# How much of a 1 THz wave can a thin doped polysilicon membrane absorb?

## Question

A plane wave of frequency $f$ = 1 THz and intensity $I_0$ = 100 W/m² falls at normal incidence on a free-standing doped polysilicon membrane of thickness $d$ = 50 nm, with vacuum on both sides. I model the membrane as a homogeneous, isotropic, nonmagnetic slab in which Drude electrons move against a lossless lattice background. The material parameters are assumed round values, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Electron density $n$ | 10²⁰ cm⁻³ |
| Mobility $\mu_c$ | 30 cm²/(V s) |
| Effective mass $m^*/m_e$ | 0.3 |
| Lattice permittivity $\varepsilon_L$ | 12 |

My problem has five parts.

1. If the membrane is treated as a sheet with a real sheet resistance $R_s$, what fractions of the power are reflected, transmitted and absorbed?
2. What is the largest absorptance of such a sheet, and what sets the limit?
3. Which thickness of this material reaches the maximum, and which thicknesses keep the absorptance at or above 0.45?
4. A second membrane, also a resistive sheet, gives a made-up transmittance reading of 0.3 with a relative uncertainty of 1%. What is its sheet resistance? Would an absorptance reading determine it equally well?
5. How far are the sheet results from those for a slab of finite thickness? Does the limit survive in a slab 500 µm thick, with an assumed density of 10¹⁷ cm⁻³ and the other parameters unchanged?

## Answer

A free-standing resistive sheet at normal incidence absorbs the fraction

$$A=\frac{4x}{(2+x)^2},\qquad x=\frac{Z_0}{R_s},$$

where $Z_0=\mu_0c$ = 376.7 Ω is the impedance of vacuum. The maximum is $1/2$, at $R_s=Z_0/2$. Both statements follow from Maxwell's equations in the thin-film limit defined below.

### Conventions and field equations

Use SI units and the time dependence $e^{-i\omega t}$, with $\omega=2\pi f$ and $k_0=\omega/c$. The membrane fills $-d/2<z<d/2$, and the wave arrives from negative $z$. Write $\mathbf E=E(z)\,\mathbf e_1$ and $\mathbf H=H(z)\,\mathbf e_2$, with $(\mathbf e_1,\mathbf e_2,\mathbf e_z)$ right-handed. Amplitudes are peak values, so a vacuum wave of amplitude $E_0$ has intensity $I_0=|E_0|^2/(2Z_0)$.

With $e$ the elementary charge, the Drude conductivity is

$$\sigma(\omega)=\frac{\sigma_0}{1-i\omega\tau},\qquad \sigma_0=ne\mu_c,\qquad \tau=\frac{m^*\mu_c}{e},$$

and the sheet resistance is defined as $R_s=1/(\sigma_0d)$.

Let $U=Z_0H$, which has the unit of an electric field. Faraday's law and the Ampère–Maxwell law inside the membrane become

$$\frac{dE}{dz}=ik_0U,\qquad \frac{dU}{dz}=ik_0N^2E,\qquad N^2=\varepsilon_L+\frac{i\sigma(\omega)}{\varepsilon_0\omega}. \tag{1}$$

Outside, the same equations hold with $N=1$. A vacuum wave running toward positive $z$ therefore has $U=E$, and one running back has $U=-E$. Both $E$ and $U$ are continuous at each face.

### From a slab to a sheet

Integrate (1) across the thickness. With a bar for the thickness average and $x=Z_0\sigma_0d=Z_0/R_s$,

$$E(d/2)-E(-d/2)=ik_0d\,\bar U,$$

$$U(d/2)-U(-d/2)=-\left(\frac{x}{1-i\omega\tau}-i\varepsilon_Lk_0d\right)\bar E.$$

The resistive sheet is the limit $k_0d\to0$, $\omega\tau\to0$ at fixed $x$ and $\varepsilon_L$. Two further ratios vanish in this limit. The first compares the thickness with the skin depth $\delta=\sqrt{2/(\mu_0\sigma_0\omega)}$, and the second compares the displacement current with the conduction current:

$$\frac{d}{\delta}=\sqrt{\frac{x\,k_0d}{2}},\qquad \frac{\varepsilon_Lk_0d}{x}=\frac{\omega\varepsilon_0\varepsilon_L}{\sigma_0}.$$

The change of $E$ between any two depths is of order $k_0d$ times $U$, so $E$ becomes uniform across the film. The bracket in the equation for $U$ tends to $x$. Labelling the entrance and exit faces by $-$ and $+$, we obtain

$$E_+=E_-,\qquad U_+-U_-=-xE_+. \tag{2}$$

The second condition says that $H$ drops by the sheet current $K=E_+/R_s$.

For the given membrane:

- $\sigma_0$ = (1.00 × 10²⁶ m⁻³)(1.602 × 10⁻¹⁹ C)(0.00300 m² V⁻¹ s⁻¹) = 4.81 × 10⁴ S/m.
- $\tau$ = (2.73 × 10⁻³¹ kg)(0.00300 m² V⁻¹ s⁻¹)/(1.602 × 10⁻¹⁹ C) = 5.12 fs.
- $R_s$ = 1/[(4.81 × 10⁴ S/m)(5.00 × 10⁻⁸ m)] = 416 Ω per square.
- The wavelength is $c/f$ = 300 µm, and the skin depth is $\delta$ = 2.30 µm.

The four ratios that the sheet model sets to zero are then:

| Premise | Ratio | Value |
|---|---|---|
| Thin against the wavelength | $k_0d$ | 0.00105 |
| Thin against the skin depth | $d/\delta$ | 0.0218 |
| Current in phase with the field | $\omega\tau$ | 0.0322 |
| Conduction dominates displacement | $\omega\varepsilon_0\varepsilon_L/\sigma_0$ | 0.0139 |

Each is below $1/20$. Part 5 computes their combined effect on the absorptance.

### 1. Reflection, transmission and absorption

Place the sheet at $z=0$, and let $r$ and $t$ be the amplitude coefficients of the electric field. On the entrance side,

$$E=E_0\left(e^{ik_0z}+re^{-ik_0z}\right),\qquad U=E_0\left(e^{ik_0z}-re^{-ik_0z}\right),$$

and on the exit side $E=U=tE_0e^{ik_0z}$. Conditions (2) give

$$t=1+r,\qquad t-(1-r)=-xt.$$

Substituting $r=t-1$ in the second equation gives $2t-2=-xt$, so

$$t=\frac{2}{2+x},\qquad r=-\frac{x}{2+x}. \tag{3}$$

With vacuum on both sides, the reflectance is $R=|r|^2$ and the transmittance is $T=|t|^2$. Energy conservation gives the absorptance $A=1-R-T$:

$$R=\frac{x^2}{(2+x)^2},\qquad T=\frac{4}{(2+x)^2},\qquad \boxed{A=\frac{4x}{(2+x)^2}}. \tag{4}$$

For our membrane,

$$x=\frac{376.7\ \Omega}{416.1\ \Omega}=0.9054,$$

which gives **$R$ = 0.097, $T$ = 0.474 and $A$ = 0.429**.

The absorbed power can also be calculated directly as Joule heat. The field in the sheet is $tE_0$, so the mean power dissipated per unit area is

$$P=\frac{|tE_0|^2}{2R_s}=\frac{Z_0}{R_s}\,|t|^2\,\frac{|E_0|^2}{2Z_0}=xT\,I_0.$$

Since $xT=4x/(2+x)^2$, this agrees with (4). In numbers, the incident amplitude is $E_0=\sqrt{2Z_0I_0}$ = 274 V/m. The field in the sheet is 189 V/m and drives a sheet current $K$ = 0.454 A/m. Half their product is $P$ = 42.9 W/m², out of the incident 100 W/m².

### 2. The maximum, and why it is one half

Using $(2+x)^2-(2-x)^2=8x$, rewrite the absorptance as

$$A=\frac12\left[1-\left(\frac{2-x}{2+x}\right)^2\right]. \tag{5}$$

The square is non-negative and vanishes at $x=2$. Hence

$$\boxed{A_{\max}=\frac12\quad\text{at}\quad R_s=\frac{Z_0}{2}=188.4\ \Omega\ \text{per square}}$$

At this point $r=-1/2$ and $t=1/2$: a quarter of the power is reflected and a quarter is transmitted. The maximum arises from the two competing factors in $A=xT$. For small $x$ the sheet feels almost the full incident field but carries little current, and $A\approx x$. For large $x$ the field in the sheet falls as $2/x$, and $A\approx4/x$. The frequency does not appear in (4), so the optimum is the same at every frequency at which the sheet premises hold.

The bound itself follows from the continuity of $E$. The sheet current radiates the same amplitude $rE_0$ backward and forward, and the forward wave adds to the incident one to give $t=1+r$. For any complex $r$,

$$A=1-|r|^2-|1+r|^2=\frac12-2\left|r+\frac12\right|^2\le\frac12.$$

Removing the reflection requires $r=0$, and removing the transmission requires $r=-1$. The sum of the two outgoing powers is smallest midway between these values. This argument does not use the second condition in (2), so the bound also holds for a free-standing sheet with a complex conductance.

### 3. The best thickness and its tolerance

At fixed conductivity, $x=Z_0\sigma_0d$ is proportional to the thickness. Setting $x=2$ gives

$$d_*=\frac{2}{Z_0\sigma_0},$$

so $d_*$ = 2/[(376.7 Ω)(4.81 × 10⁴ S/m)] = **110 nm**. At this thickness $k_0d_*$ = 0.00231 and $d_*/\delta$ = 0.0481. The other two ratios do not depend on thickness, so all four remain below $1/20$.

By (5), the requirement $A\ge A_0$, for a chosen level $0<A_0<1/2$, is equivalent to $|2-x|/(2+x)\le s$ with $s=\sqrt{1-2A_0}$. Solving for $x$ gives

$$\frac{1-s}{1+s}\le\frac{x}{2}\le\frac{1+s}{1-s}. \tag{6}$$

Here $x/2=d/d_*$. For $A_0$ = 0.45 we have $s$ = 0.316, and the thickness may lie anywhere **from 57.4 nm to 213 nm**. The given 50 nm membrane is thinner than the lower end of this range.

### 4. Sheet resistance from a reading

The transmittance in (4) decreases monotonically with $x$, so it has a unique inverse:

$$x=2\left(\frac{1}{\sqrt T}-1\right),\qquad R_s=\frac{Z_0}{2}\,\frac{\sqrt T}{1-\sqrt T}.$$

The reading $T$ = 0.3 gives $x$ = 1.65 and **$R_s$ = 228 Ω per square**. Neither the thickness nor the mobility enters this inversion.

Because $d\ln x=-\,d\ln R_s$, the logarithmic sensitivities of the two observables are

$$\frac{d\ln T}{d\ln R_s}=\frac{2x}{2+x},\qquad \frac{d\ln A}{d\ln R_s}=\frac{x-2}{x+2}.$$

The first equals 0.905 for this membrane. To first order, an uncertainty of 1% in $T$ therefore becomes 1.1% in $R_s$, or 2.5 Ω per square.

The sensitivity of the absorptance is −0.0954, and it passes through zero at the optimum. The absorptance also has a two-valued inverse. Replacing $x$ by $4/x$ in (4) exchanges $R$ and $T$ and leaves $A$ unchanged, so the sheet resistances $R_s$ and $Z_0^2/(4R_s)$ absorb equally. The second membrane has $A$ = 0.4954, and so does one of 156 Ω per square.

Suppose that this absorptance were read with the same relative uncertainty of 1%. The upper end of the interval would exceed $1/2$, and its lower end would be $A_0$ = 0.4905. By (6), every sheet resistance from 143 to 249 Ω per square would then fit the reading. For this membrane the transmittance is the better measure of $R_s$.

### 5. The slab of finite thickness

Now keep $d$, $\tau$ and $\varepsilon_L$ in (1), define $\beta=Nk_0d$, and refer $r$ and $t$ to the faces of the slab. A wave from one side is half the sum of two symmetric illuminations: an even one, with equal electric fields arriving from both sides, and an odd one, with opposite fields. The outgoing amplitudes at the entrance face, per unit incoming amplitude, are

$$\rho_e=r+t,\qquad \rho_o=r-t.$$

In either case the fields at that face obey $U/E=(1-\rho)/(1+\rho)$.

The even solution of (1) is $E\propto\cos(Nk_0z)$ with $U\propto iN\sin(Nk_0z)$. The odd solution is $E\propto\sin(Nk_0z)$ with $U\propto-iN\cos(Nk_0z)$. Evaluating them at $z=-d/2$ defines

$$Y=\left(\frac UE\right)_{\rm even}=-iN\tan\frac\beta2,\qquad W=\left(\frac EU\right)_{\rm odd}=-\frac iN\tan\frac\beta2.$$

Both are unchanged by $N\to-N$, so the sign of the square root is immaterial. It follows that

$$\rho_e=\frac{1-Y}{1+Y},\qquad \rho_o=\frac{W-1}{W+1},\qquad r=\frac{\rho_e+\rho_o}{2},\qquad t=\frac{\rho_e-\rho_o}{2}.$$

Since $|r|^2+|t|^2=(|\rho_e|^2+|\rho_o|^2)/2$, the absorptance is the mean of the even and odd absorptances $A_{e,o}=1-|\rho_{e,o}|^2$:

$$A=\frac{A_e+A_o}{2},\qquad A_e=\frac{4\,\mathrm{Re}\,Y}{|1+Y|^2},\qquad A_o=\frac{4\,\mathrm{Re}\,W}{|1+W|^2}. \tag{7}$$

In the sheet limit $Y\to x/2$ and $W\to0$, and (7) reduces to (4). The odd illumination carries half the power and has a node of $E$ in the sheet, so that half escapes. The even half is completely absorbed when $Y=1$, which is again $x=2$.

The model material has $N^2$ = −15.7 + 863 $i$, and the two calculations compare as follows.

| Thickness | Calculation | $R$ | $T$ | $A$ |
|---|---|---|---|---|
| 50 nm | sheet | 0.09711 | 0.47386 | 0.42903 |
| 50 nm | slab | 0.09700 | 0.47415 | 0.42885 |
| 110 nm | sheet | 0.25000 | 0.25000 | 0.50000 |
| 110 nm | slab | 0.24981 | 0.25023 | 0.49996 |

The slab absorbs less than the sheet by 1.8 × 10⁻⁴ of the incident power at the given thickness, and by 4.3 × 10⁻⁵ at $d_*$.

To find the size of the odd contribution, expand $\tan(\beta/2)\approx\beta/2+\beta^3/24$. For small $\omega\tau$ we have $\mathrm{Im}\,\beta^2\approx x\,k_0d$, so to leading order

$$\mathrm{Re}\,W\approx\frac{x\,(k_0d)^2}{24},\qquad A_o\approx\frac{x\,(k_0d)^2}{6}.$$

At $d_*$ this gives $A_o\approx$ 1.8 × 10⁻⁶, within one percent of the value from (7). At fixed $x$, the absorption of the odd half thus vanishes as the square of the thickness.

Up to what thickness does the sheet formula describe this material? The plot shows the sheet fractions (4) and the slab absorptance (7) against $d$, at $f$ = 1 THz and with the density held at 10²⁰ cm⁻³. The two absorptances run together through the maximum of $1/2$ at $d_*$ = 110 nm, where $R$ and $T$ cross, and part only as $d$ nears the skin depth of 2.30 µm, beyond which the slab value levels off while the sheet value keeps falling.

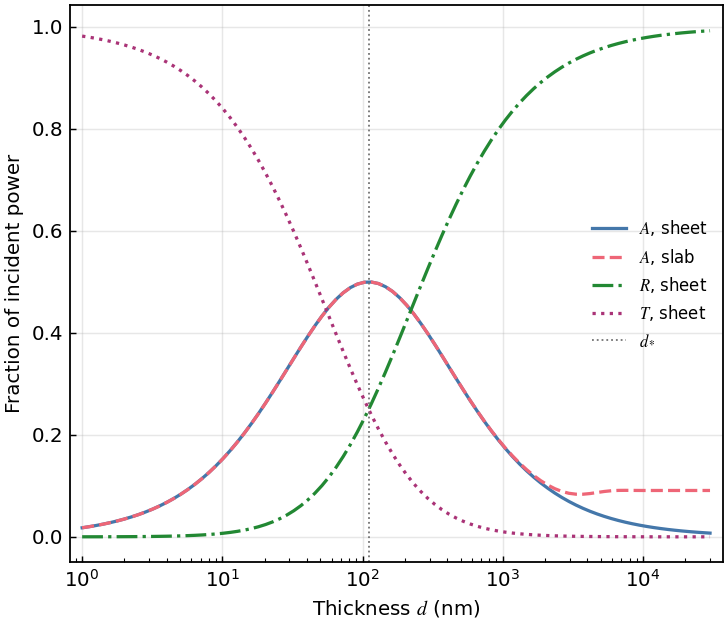

The thick, lightly doped slab has $k_0d$ = 10.5, so it violates the first sheet premise. For it, (7) gives $A_e$ = 0.650 and $A_o$ = 0.611, and hence **$A$ = 0.631**. This slab absorbs from both the even and the odd illumination, and it exceeds the limit of $1/2$ that binds the thin membrane.